# Iterative dose correction: convergence and optimal relaxation

Backscattered electrons couple the dose of each feature to the doses of its neighbours. The corrected dose therefore solves a linear integral equation, which can be solved by iteration. This page derives when plain iteration is guaranteed to converge, and which relaxation factor gives the smallest guaranteed error factor per step.

## 1. Premises and the edge equation

The derivation uses the following premises and conventions.

1. The deposited energy is linear in the dose. Its point-spread function is the sum of a forward Gaussian $f$ and a backscatter Gaussian $g$, each with unit integral over the plane, with weights $1/(1+\eta)$ and $\eta/(1+\eta)$. Here $\eta>0$ is the ratio of backscattered to forward deposited energy. Deposited energy is measured in units of dose.
2. The backscatter Gaussian has range $\beta$:
$$g(\mathbf r)=\frac{1}{\pi\beta^2}\,e^{-r^2/\beta^2}.$$
3. Feature widths are large compared with the forward range and small compared with $\beta$. Both ratios are taken to their limits.
4. The dose $D(\mathbf r)$ varies on the scale of $\beta$. The local exposed area fraction is $\rho(\mathbf r)$, with $0\le\rho\le\rho_m\le 1$ and $\rho_m>0$. The region $\Omega$ where $\rho>0$ has finite, nonzero area.
5. Each straight feature edge must receive the same deposited energy $E_c$.

Seen from a point on a straight edge, the exposed side is a half-plane on the scale of the forward range. By symmetry it contributes half of the integral of $f$, so the forward term is $D/2$. On the scale of $\beta$ the individual features average out to the area dose $\rho D$, so the backscatter term is $\eta\,g*(\rho D)$, where $*$ is convolution over the plane. Premise 5 then reads

$$\frac{1}{1+\eta}\left[\frac{D}{2}+\eta\,g*(\rho D)\right]=E_c .$$

Multiplication by $2(1+\eta)$ gives the edge equation

$$D+2\eta\,g*(\rho D)=C,\qquad C=2(1+\eta)E_c .$$

The factor 2 in front of $\eta$ comes from the half-plane: the edge receives half of the forward energy but the full background.

## 2. The weighted space

Define $Ku=g*(\rho u)$ and $A=1+2\eta K$, so that the edge equation is $AD=C$. Where $\rho$ varies over $\Omega$, the operator $K$ is not symmetric under the ordinary inner product, because its kernel $g(\mathbf r-\mathbf r')\,\rho(\mathbf r')$ changes when $\mathbf r$ and $\mathbf r'$ are exchanged. Use instead, for real functions on $\Omega$,

$$\langle u,v\rangle=\int_\Omega\rho\,u\,v\,d^2r,\qquad \|u\|^2=\langle u,u\rangle .$$

This norm weights a dose error by the exposed area on which it occurs. Since $\Omega$ has finite area, the constant $C$ has a finite norm.

**$K$ is symmetric.** Written out,

$$\langle u,Kv\rangle=\iint \rho(\mathbf r)u(\mathbf r)\,g(\mathbf r-\mathbf r')\,\rho(\mathbf r')v(\mathbf r')\,d^2r\,d^2r' ,$$

and $g$ is even, so $u$ and $v$ may be exchanged.

**$K$ is bounded between 0 and $\rho_m$.** Set $w=\rho u$, continued by zero outside $\Omega$. With $\hat w(\mathbf k)=\int w\,e^{-i\mathbf k\cdot\mathbf r}d^2r$, the transform of $g$ is $\hat g=e^{-\beta^2k^2/4}$, which lies between 0 and 1. Parseval's theorem gives

$$\langle u,Ku\rangle=\int w\,(g*w)\,d^2r=\frac{1}{(2\pi)^2}\int\hat g\,|\hat w|^2\,d^2k .$$

The right side is nonnegative because $\hat g>0$. Because $\hat g\le1$, it is at most

$$\int w^2\,d^2r=\int\rho^2u^2\,d^2r\le\rho_m\int\rho u^2\,d^2r=\rho_m\|u\|^2 .$$

Hence

$$0\le\langle u,Ku\rangle\le\rho_m\|u\|^2 .$$

The operator $K$ is also bounded on this space, since $\|Ku\|^2\le\rho_m\int(g*w)^2d^2r\le\rho_m\int w^2d^2r\le\rho_m^2\|u\|^2$. It is therefore self-adjoint, and its spectrum lies in $[0,\rho_m]$. The spectrum of $A$ lies in $[1,\,1+2\eta\rho_m]$. Zero is not in this interval, so $A$ is invertible and the edge equation has exactly one solution $D_*$ in the space.

## 3. How the error propagates

Relaxed iteration with factor $\omega$ adds a multiple of the current residual:

$$D_{n+1}=D_n+\omega\,(C-AD_n)=(1-\omega)D_n+\omega\,(C-2\eta KD_n).$$

The second form shows that $\omega=1$ is plain iteration, and that $0<\omega<1$ mixes the plain update with the old dose. Insert $C=AD_*$ and write $e_n=D_n-D_*$:

$$e_{n+1}=(1-\omega A)\,e_n .$$

For a self-adjoint operator, the norm of a polynomial in it is the largest absolute value of that polynomial on the spectrum. Thus

$$\|e_{n+1}\|\le q(\omega)\|e_n\|,\qquad q(\omega)=\max_{0\le s\le\rho_m}\left|1-\omega(1+2\eta s)\right| .$$

The absolute value of a linear function of $s$ is convex, so its maximum lies at an end of the interval. With $b=1+2\eta\rho_m$,

$$q(\omega)=\max\left(|1-\omega|,\;|1-\omega b|\right).$$

**Plain iteration.** For $\omega=1$ this gives $q=2\eta\rho_m$. Convergence is guaranteed if

$$2\eta\rho_m<1 .$$

**Range of relaxation factors.** The condition $q(\omega)<1$ requires $0<\omega<2$ and $0<\omega<2/b$. Since $b>1$, the second condition implies the first, and the guaranteed range is $0<\omega<2/(1+2\eta\rho_m)$.

## 4. The optimal relaxation factor

For every real $\omega$, the triangle inequality gives

$$b\,|1-\omega|+|1-\omega b|\ge\left|b(1-\omega)-(1-\omega b)\right|=b-1 .$$

The left side is at most $(b+1)\,q(\omega)$. Therefore

$$q(\omega)\ge\frac{b-1}{b+1}=\frac{\eta\rho_m}{1+\eta\rho_m}.$$

The bound is reached at $\omega=2/(1+b)$, where $1-\omega=(b-1)/(b+1)$ and $1-\omega b=-(b-1)/(b+1)$. The two ends of the interval $[1,b]$ are then damped equally, with opposite signs. In terms of $\eta$ and $\rho_m$:

$$\boxed{\;\omega_*=\frac{1}{1+\eta\rho_m},\qquad \|e_{n+1}\|\le\kappa\,\|e_n\|,\qquad \kappa=\frac{\eta\rho_m}{1+\eta\rho_m}<1\;}$$

Since $\kappa<1$ for every finite $\eta\rho_m$, this iteration converges for every pattern that meets the premises.

**Number of steps.** Start from $D_0=0$, so that $e_0=-D_*$. After $n$ steps the relative error $\|e_n\|/\|D_*\|$ is at most $\kappa^n$. A tolerance $\varepsilon<1$ is reached at the latest when

$$n\ge\frac{\ln\varepsilon}{\ln\kappa}.$$

**Stopping test.** From $\langle u,Au\rangle\ge\|u\|^2$ and the Cauchy–Schwarz inequality it follows that $\|Au\|\ge\|u\|$. With $u=e_n$ this becomes $\|e_n\|\le\|C-AD_n\|$. The residual, which can be computed without knowing $D_*$, bounds the error.

## 5. Why the bound cannot be improved from $\rho_m$ alone

The factor $\omega_*$ minimises a bound. It also minimises the worst case over all patterns with density up to $\rho_m$, because both ends of $[0,\rho_m]$ matter.

**Lower end.** With respect to the measure $\rho\,d^2r$, the kernel of $K$ is $g(\mathbf r-\mathbf r')$. It is square-integrable because $g$ is bounded and $\int\rho\,d^2r$ is finite. Hence $K$ is compact. The space has infinite dimension, so 0 belongs to the spectrum of $K$.

**Upper end.** Take a square pad of side $L$ with uniform density $\rho_m$, and the trial function $u=1$. The double integral factorises into two equal one-dimensional ones. With $t=L/\beta$,

$$\frac{\langle1,K1\rangle}{\langle1,1\rangle}=\rho_m F(t)^2,$$

$$F(t)=\frac{2}{t\sqrt\pi}\int_0^t(t-z)\,e^{-z^2}dz=\operatorname{erf}t-\frac{1-e^{-t^2}}{t\sqrt\pi}.$$

The largest eigenvalue $s_1$ of $K$ is at least this quotient, so

$$\rho_mF(t)^2\le s_1\le\rho_m .$$

As $t\to\infty$, $F\to1$ and $s_1\to\rho_m$. The largest error factor over all such patterns therefore has $q(\omega)$ as its supremum, and $\omega_*$ minimises it. If $s_1$ of a particular pattern is known, the same algebra with $s_1$ in place of $\rho_m$ gives its own optimum, $1/(1+\eta s_1)$.

**Divergence of plain iteration.** Let $\varphi$ be an eigenfunction for $s_1$. Since $g>0$, replacing $\varphi$ by $|\varphi|$ cannot lower $\langle\varphi,K\varphi\rangle$ and leaves the norm unchanged. So $|\varphi|$ also attains the maximum and is an eigenfunction for $s_1$. For plain iteration from $D_0=0$, the error component along it is

$$\langle|\varphi|,e_n\rangle=-(-2\eta s_1)^n\,\frac{C\,\langle|\varphi|,1\rangle}{1+2\eta s_1}.$$

The factor $\langle|\varphi|,1\rangle$ is positive. If $2\eta s_1>1$, this component grows without bound and changes sign at each step.

## 6. Illustration: a GaAs model at 50 kV

Consider a model of a GaAs substrate exposed at 50 kV. The voltage and the substrate enter through two assumed parameters, the backscatter ratio $\eta$ = 1.0 and the backscatter range $\beta$ = 5000 nm. The pattern is a square pad of side $L$ = 100000 nm, filled with fine features at uniform density $\rho_m$ = 0.7. The required relative error in the weighted norm is $\varepsilon$ = 0.001. The results below belong to this model.

**Plain iteration.** Here $2\eta\rho_m$ = 1.40, so the guarantee of Section 3 is absent. The pad has $t$ = 20 and $F(t)^2$ = 0.944. Section 5 then gives

$$2\eta s_1\ge2\eta\rho_mF(t)^2,$$

with the right side equal to 1.32. This exceeds 1, so plain iteration from zero dose diverges.

The failure appears in the second iterate. The first is $D_1=C$. At the pad centre $K1=k$ with $k=\rho_m\operatorname{erf}(t/2)^2$, so the second is

$$D_2=C\,(1-2\eta k),$$

which is −0.400 $C$. This dose is negative and cannot be exposed.

**Relaxed iteration.** The optimal factor is $\omega_*$ = 0.588, and the guaranteed error factor per step is $\kappa$ = 0.412. The first iterate is $\omega_*C$, and the second at the pad centre is

$$D_2=\omega_*C\,\left[2-\omega_*(1+2\eta k)\right],$$

which is 0.346 $C$, a positive dose.

The relaxation factor $\omega$ is varied in the plot of the error factors at the two ends of $[0,\rho_m]$, with $\eta$ = 1.0 and $\rho_m$ = 0.7 held fixed. The larger of the two is $q(\omega)$, which is smallest where the curves cross, at $\omega_*$. At $\omega=1$ it lies above 1, so plain iteration has no guarantee of convergence.

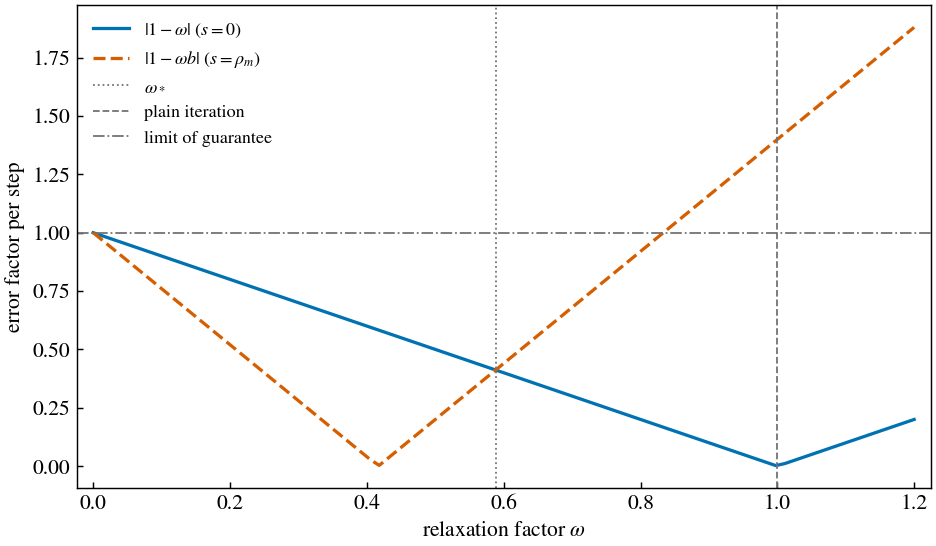

The step formula gives $n$ = 8. After that many steps the relative error of the relaxed iteration is at most 8.26 × 10⁻⁴. Over the same number of steps, the error component of plain iteration along $|\varphi|$ grows by a factor of at least 9.34.